# Appendix: Inversion and transparency of an erbium-doped waveguide with cooperative upconversion

**Premises and conventions.** Each erbium ion has four levels: the ground level 1, the upper signal level 2, the level 3 reached by the pump, and the level 4 reached by upconversion. Their populations per volume are $N_1,\dots,N_4$, with sum $N$. The pump lifts an ion from level 1 to level 3 at the rate $R$ and returns an ion from level 3 to level 1 at the same rate $R$. Level 2 decays to level 1 with lifetime $\tau$. Level 4 decays to level 3 with lifetime $\tau_4$, and level 3 decays to level 2 with lifetime $\tau_3$.

In a cooperative upconversion event two ions in level 2 exchange energy: one ends in level 1 and the other in level 4. The number of events per volume and time is $CN_2^2$, which defines $C$. All ions share the same $C$ and $\tau$. Signal light and amplified spontaneous emission are too weak to change the populations, and all populations are stationary.

The doped region is the waveguide core, of cross-sectional area $A$. The pump intensity and the populations are taken as uniform across it. Background loss and bend loss are set to zero, so that "transparency" means that the erbium ions neither amplify nor attenuate the signal.

## Problem 1. What one upconversion event costs

Write the stationary balances of levels 2, 3 and 4. Show that for $\tau_3,\tau_4\to0$ they reduce to one balance with the loss $CN_2^2$, although each event removes two ions from level 2.

### Solution

Counting the ions that enter and leave each level gives

$$0=CN_2^2-\frac{N_4}{\tau_4},$$

$$0=R(N_1-N_3)+\frac{N_4}{\tau_4}-\frac{N_3}{\tau_3},$$

$$0=\frac{N_3}{\tau_3}-\frac{N_2}{\tau}-2CN_2^2 .$$

The first balance yields $N_4=\tau_4CN_2^2$. With this, the second yields

$$N_3=\tau_3\,\frac{RN_1+CN_2^2}{1+R\tau_3}.$$

Since $N_1$ and $N_2$ cannot exceed $N$, both $N_3$ and $N_4$ vanish as the two lifetimes go to zero. The flow from level 3 into level 2 stays finite:

$$\frac{N_3}{\tau_3}\to RN_1+CN_2^2 .$$

Its second term is the promoted ion coming back. Inserting the flow into the balance of level 2 leaves

$$R N_1=\frac{N_2}{\tau}+CN_2^2,\qquad N_1+N_2=N. \tag{1}$$

Two ions leave level 2 in each event and one returns, so the net cost is one excitation. If the promoted ion went to level 1 instead, the returning term would be absent and the loss would be $2CN_2^2$. The factor in front of $C$ therefore depends on the relaxation path as well as on the definition of $C$. Equation (1) is used from here on.

## Problem 2. The stationary inversion

Solve (1) for $N_2$. Show that one root is physical, find the limit $C\to0$, and express the pump rate through the excited fraction $x=N_2/N$.

### Solution

With $N_1=N-N_2$, equation (1) becomes

$$CN_2^2+\left(R+\frac1\tau\right)N_2-RN=0 .$$

For $R>0$ and $C>0$ the product of the two roots is $-RN/C<0$, so one root is positive and the other negative. The positive one is

$$N_2=\frac{-(R+1/\tau)+\sqrt{(R+1/\tau)^2+4CRN}}{2C}. \tag{2}$$

The left side of the quadratic equation is $-RN<0$ at $N_2=0$ and $CN^2+N/\tau>0$ at $N_2=N$. The root (2) therefore lies between $0$ and $N$, as a population must.

Two dimensionless numbers carry all parameters: the scaled pump rate $r=R\tau$ and the upconversion strength $\kappa=CN\tau$. In these variables the quadratic equation reads $\kappa x^2+(1+r)x-r=0$. Multiplying numerator and denominator of its positive root by the conjugate of the numerator gives

$$x=\frac{2r}{1+r+\sqrt{(1+r)^2+4\kappa r}} .$$

This form has no difference of nearly equal terms at small $\kappa$, and it gives $x\to r/(1+r)$ for $C\to0$.

Solving the same quadratic equation for $r$ instead of $x$ gives

$$r=\frac{x(1+\kappa x)}{1-x}. \tag{3}$$

The right side rises with $x$ from zero at $x=0$ and grows without bound as $x\to1$. Each excited fraction below one thus belongs to one finite pump rate, whatever the value of $\kappa$. The right side also rises with $\kappa$. At fixed pump rate a larger $\kappa$ must therefore be balanced by a smaller $x$: upconversion lowers the inversion.

## Problem 3. The pump rate for transparency

The signal has absorption cross section $\sigma_a$ and emission cross section $\sigma_e$, and a fraction $\Gamma_s$ of its power travels in the core. Find the pump rate at which the local gain vanishes, and specialise to $\sigma_a=\sigma_e$.

### Solution

The signal power grows along the waveguide with the coefficient

$$g=\Gamma_s(\sigma_eN_2-\sigma_aN_1).$$

It vanishes at $N_2/N_1=\sigma_a/\sigma_e$, which is the excited fraction

$$x_t=\frac{\sigma_a}{\sigma_a+\sigma_e}.$$

In (3) the factor $x/(1-x)$ equals $\sigma_a/\sigma_e$ at this point. Division by $\tau$ then gives

$$R_t=\frac{\sigma_a}{\sigma_e}\left(\frac1\tau+CN\,\frac{\sigma_a}{\sigma_a+\sigma_e}\right).$$

For equal cross sections, $x_t=1/2$ and

$$\boxed{R_t=\frac1\tau+\frac{CN}{2}} \tag{4}$$

The explicit solution (2) confirms this. With $r=1+\kappa/2$ the expression under the root, in scaled form, is

$$\left(2+\frac{\kappa}{2}\right)^2+4\kappa\left(1+\frac{\kappa}{2}\right)=\left(2+\frac{3\kappa}{2}\right)^2,$$

and therefore

$$x=\frac{-(2+\kappa/2)+(2+3\kappa/2)}{2\kappa}=\frac12 .$$

At transparency half of the ions are excited. An excited ion then loses its excitation at the rate $1/\tau$ by ordinary decay and at the rate $CN_2=CN/2$ by upconversion. As many ions wait in level 1 as in level 2, so the pump rate per ground-state ion must equal the sum of the two. The two parts are equal at the concentration $N=2/(C\tau)$, where upconversion doubles the transparency pump rate.

Equal signal cross sections, $\sigma_a=\sigma_e=\sigma$, are assumed from here on.

## Problem 4. From pump rate to pump power

A fraction $\Gamma_p$ of the pump power $P$ travels in the core, and the pump cross section is $\sigma_p$. Find the local pump power for transparency and the pump power absorbed there per length of waveguide.

### Solution

The intensity in the core is $\Gamma_pP/A$. Division by the photon energy $h\nu_p$ gives the photon flux, and multiplication by $\sigma_p$ gives the pump rate:

$$R=\frac{\Gamma_p\sigma_p}{A\,h\nu_p}\,P .$$

The scaled pump rate is then $r=P/P_1$, with the power unit

$$P_1=\frac{A\,h\nu_p}{\Gamma_p\sigma_p\tau}. \tag{5}$$

By (4), the local transparency power is

$$P_t=P_1\left(1+\frac{\kappa}{2}\right).$$

In the limit of Problem 1 level 3 is empty, so the pump is absorbed by $N_1$ and not re-emitted by stimulated emission. Each unit of length absorbs the power $A\,h\nu_p\,RN_1$. At transparency $N_1=N/2$, and the absorbed power per length is

$$\frac{A\,h\nu_p\,N R_t}{2}=A\,h\nu_p\left(\frac{N}{2\tau}+\frac{CN^2}{4}\right).$$

The decay part grows linearly with concentration and the upconversion part quadratically.

## Problem 5. The pump along the spiral

The pump enters at $z=0$ with power $P_0$ and leaves at $z=L$ with power $P_L$, where $z$ runs along the unrolled spiral. Relate the excited fractions $x_0$ and $x_L$ at the two ends to the length.

### Solution

The absorbed power of Problem 4 is taken from the pump:

$$\frac{dP}{dz}=-\Gamma_p\sigma_pN_1P=-a(1-x)P,\qquad a=\Gamma_p\sigma_pN .$$

Because $P$ is proportional to $r$, this is

$$a\,dz=-\frac{d\ln r}{1-x}.$$

Equation (3) gives the logarithmic derivative

$$\frac{d\ln r}{dx}=\frac1x+\frac{\kappa}{1+\kappa x}+\frac1{1-x}.$$

After division by $1-x$, the first two terms split into partial fractions:

$$\frac1{x(1-x)}=\frac1x+\frac1{1-x},$$

$$\frac{\kappa}{(1+\kappa x)(1-x)}=\frac{\kappa}{1+\kappa}\left(\frac{\kappa}{1+\kappa x}+\frac1{1-x}\right).$$

The third term becomes $1/(1-x)^2$, whose integral is $1/(1-x)$. Integration from the output to the input yields

$$aL=F(x_0)-F(x_L), \tag{6}$$

$$F(x)=\ln\frac{x}{1-x}+\frac{\kappa}{1+\kappa}\ln\frac{1+\kappa x}{1-x}+\frac1{1-x}.$$

Since $F$ rises with $x$, a chosen fraction $x_L$ at the output fixes $x_0$. Equation (3) then gives the launched power $P_0=P_1r(x_0)$. To have the output end just transparent, one sets $x_L=1/2$. The pump decreases along $z$, so every earlier point of the spiral then has $x>1/2$ and amplifies.

Without upconversion, $x/(1-x)=r$ and $1/(1-x)=1+r$. The function becomes $F=\ln r+1+r$, and (6) becomes

$$aL=\ln\frac{r_0}{r_L}+r_0-r_L .$$

## Problem 6. Transparency of the whole spiral

Find the signal gain from end to end. Show that the spiral as a whole is transparent at one launched pump power, and that this power rises with $C$.

### Solution

For equal cross sections the local gain is $\Gamma_s\sigma(N_2-N_1)=\Gamma_s\sigma(N-2N_1)$. Its integral contains $\int_0^LN_1\,dz$, which the pump equation supplies:

$$\int_0^LN_1\,dz=\frac1{\Gamma_p\sigma_p}\ln\frac{P_0}{P_L}.$$

The logarithm of the signal power ratio between output and input is therefore

$$G=\Gamma_s\sigma\left(NL-\frac{2}{\Gamma_p\sigma_p}\ln\frac{P_0}{P_L}\right). \tag{7}$$

It vanishes when the pump transmission is

$$\frac{P_L}{P_0}=e^{-aL/2}. \tag{8}$$

A very weak pump finds all ions in level 1 and has the transmission $e^{-aL}$. At end-to-end transparency the pump transmission is thus the square root of its weak-pump value. This condition contains neither $C$ nor $\tau$; both enter through the launched power needed to reach it.

That power is unique. Two pump profiles with different $P_0$ obey the same first-order equation and cannot cross, so the larger $P_0$ gives the larger $P$, and with it the larger $x$, at every $z$. Hence $G$ rises with $P_0$. It runs from $-\Gamma_s\sigma NL$ for a vanishing pump to $+\Gamma_s\sigma NL$ for an unlimited one, and passes zero once.

Now let $C$ increase at fixed $P_0$. At equal local power the excited fraction is lower by Problem 2, so the pump is absorbed faster. Its profile falls below the former one, which lowers $x$ further. As a result $G$ decreases, and a larger launched power is needed to restore $G=0$.

Since $x$ falls along the spiral and its mean is $1/2$ at $G=0$, the input section amplifies and the output section absorbs. A spiral with $x_L=1/2$ has $G>0$ and needs more pump power than one with $G=0$.

Without upconversion, (8) and the last equation of Problem 5 give a closed form:

$$r_0=\frac{aL}{2\left(1-e^{-aL/2}\right)} .$$

## Problem 7. An erbium-doped alumina spiral pumped at 980 nm

A model spiral stands for an erbium-doped alumina waveguide. All its parameters except the pump wavelength are assumed:

| Assumed parameter | Value |
|---|---|
| Erbium concentration $N$ | 10²⁰ cm⁻³ |
| Lifetime $\tau$ | 7 ms |
| Upconversion coefficient $C$ | 5 × 10⁻¹⁸ cm³/s |
| Pump cross section $\sigma_p$ | 2 × 10⁻²¹ cm² |
| Signal cross sections $\sigma_a=\sigma_e=\sigma$ | 5 × 10⁻²¹ cm² |
| Core width and height | 1250 nm and 800 nm |
| Pump fraction in the core $\Gamma_p$ | 0.8 |
| Signal fraction in the core $\Gamma_s$ | 0.7 |
| Spiral length $L$ | 20 cm |

Find the transparency pump rate, the local transparency power, and the launched powers for which (a) the whole spiral and (b) its output end are transparent. Compare with the same spiral at $C=0$, and find the signal gain in case (b).

### Solution

**Local transparency.** The upconversion strength is $\kappa=CN\tau=$ 3.50. Ordinary decay contributes $1/\tau=$ 143 s⁻¹ to the pump rate (4), and upconversion contributes $CN/2=$ 250 s⁻¹. Upconversion is the larger part, and the sum is

$$R_t=393\ \mathrm{s^{-1}} .$$

The two parts would be equal at the concentration $2/(C\tau)=$ 5.71 × 10¹⁹ cm⁻³.

The core area and the photon energy at 980 nm give the power unit $P_1=$ 0.181 mW from (5). The local transparency power is therefore $P_t=$ 0.498 mW. At this power the ions absorb 0.0398 mW of pump per centimetre.

**(a) The whole spiral.** The weak-pump absorption exponent is $aL=$ 3.20. By (8), end-to-end transparency requires the pump transmission $e^{-aL/2}=$ 0.202. The launched power follows from (6) with $r_L=r_0e^{-aL/2}$, where each excited fraction is taken from (2). The numerical root is $r_0=$ 5.62, so that

$$P_0=1.02\ \mathrm{mW}.$$

The excited fraction falls from 0.635 at the input to 0.341 at the output.

**(b) The output end.** With $x_L=1/2$, equation (6) gives $x_0=$ 0.722 at the input. Equation (3) turns this into $r_0=$ 9.16, and the launched power is

$$P_0=1.66\ \mathrm{mW}.$$

Which parts of the spiral amplify the signal in the two cases? The excited fraction $x$ is plotted along the spiral for the launched powers 1.02 mW (a) and 1.66 mW (b), with all other parameters as in the table of assumed values. In case (a) it falls through 1/2 at $z=$ 10.4 cm, where amplification gives way to absorption, whereas in case (b) it stays above 1/2 until the output end.

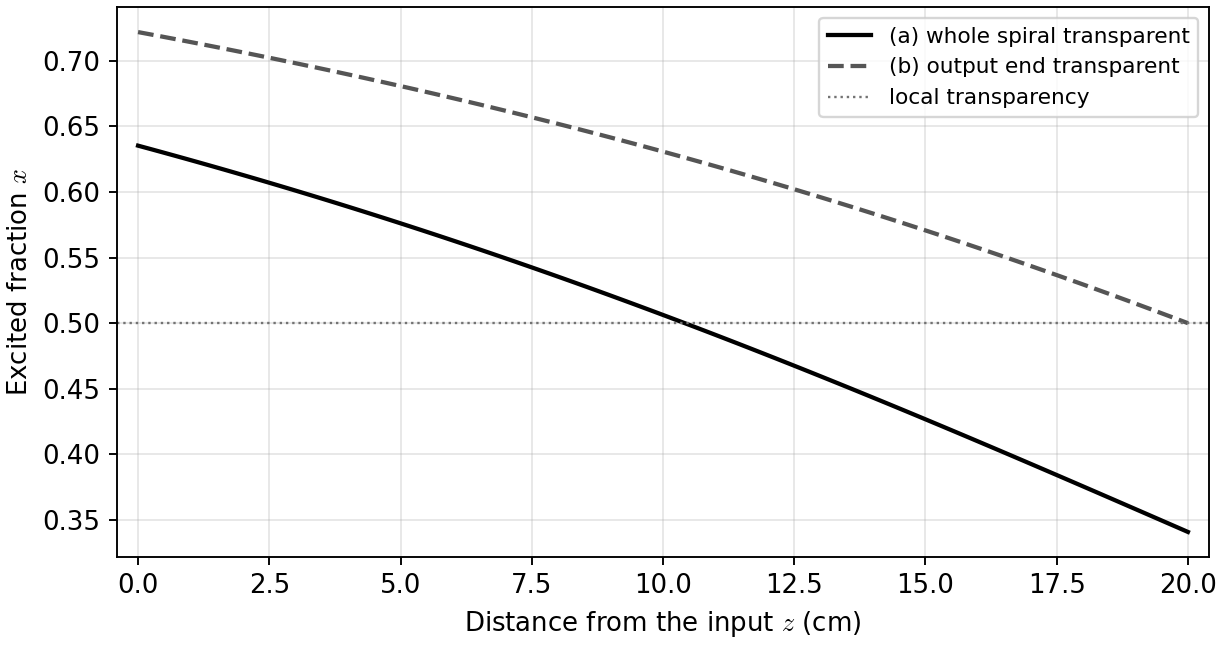

**Comparison with $C=0$.** The closed form of Problem 6 gives the launched power for case (a). For case (b), $r_L=1$ and the input value obeys $\ln r_0+r_0=1+aL$.

| Quantity | With upconversion | $C=0$ |
|---|---|---|
| Transparency pump rate (s⁻¹) | 393 | 143 |
| Local transparency power (mW) | 0.498 | 0.181 |
| Launched power, whole spiral transparent (mW) | 1.02 | 0.363 |
| Launched power, output end transparent (mW) | 1.66 | 0.557 |

Upconversion multiplies the local transparency power by 2.75. The launched power grows by the factor 2.80 in case (a) and by 2.98 in case (b). Both factors are larger than the local one.

**Signal gain in case (b).** The pump ratio is $P_0/P_L=P_0/P_t=$ 3.33. Equation (7) gives $G=$ 1.74, which is

$$\frac{10}{\ln 10}\,G=7.55\ \mathrm{dB}.$$

These powers and the gain belong to the model spiral with the assumed parameters. For other values of $N$, $\tau$ and $C$ the same steps apply: (4) sets the local pump rate, (5) converts it to power, and (6) carries the requirement back to the input.